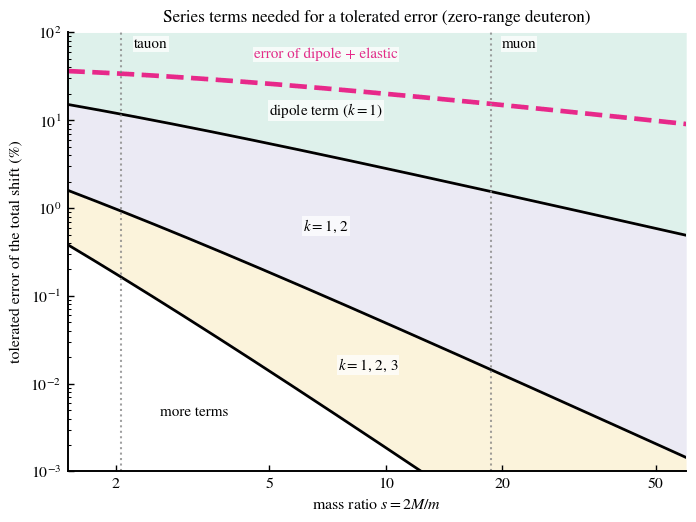

**Problem.** You are testing a program that integrates numerically the two-photon Coulomb shift of an S level in deuterium, with a muon or a tauon in place of the electron. The reference is an exact series for a deuteron bound by a zero-range force. Its $k$-th term scales as $s^{3/2-k}$, where $s=2M/m$, $M$ is the nucleon mass and $m$ the lepton's reduced mass. The reference may be off by at most 0.5% of the total shift. Choose one truncation that serves both leptons.

**Step 1: Locate the two working points.** Follow the height 0.5% to each dotted line. The colour there gives the shortest sufficient sum, and the black line below the point gives the error actually made. The muon's point lies in the lavender band, the tauon's in the yellow one. The tauon therefore sets the common choice: **keep $k=1,2,3$**.

**Step 2: See where a term can be saved.** From the tauon's point, move right at constant height until you meet the middle black line, at $s\approx3$. For a lepton of mass $m_\ell$, the reduced mass gives $s=1+2M/m_\ell$, so

$$m_\ell=\frac{2M}{s-1}\approx M .$$

If the program selects the truncation itself, the rule is simple: two terms suffice for leptons up to about the nucleon mass, and heavier ones need the third.

**Step 3: Test a cheaper substitute.** The elastic shift, in which the deuteron stays in its ground state throughout, has a closed form. Could it replace the terms after the dipole?

Compare the dashed line with the top black line at the muon. Adding the elastic shift raises the error about tenfold. The dipole term alone is too small in magnitude, and the elastic shift has the same sign, so the larger error must be an overshoot. The elastic shift thus equals the old shortfall plus the new excess:

$$1.5\%+15\%\approx17\%$$

of the total. The same sum at the tauon line gives nearly half the total.

So large a piece can be left out because the excited deuteron states supply an equal and opposite one. Summed over all states, the part of the response that does not depend on excitation energy cancels the elastic shift exactly. The dipole term already belongs to what survives. Adding the elastic shift by itself restores one half of a cancelled pair.

**Setting.** Use $k=1,2,3$ for both leptons, with no separate elastic term.

These tolerances suit a test of the program within the model. For a prediction of the real muonic 2S level, more terms would not help much: Coulomb distortion of the muon's motion, left out here, alone reduces the dipole term by about 13.5%. Compare that with the muon's error after one term.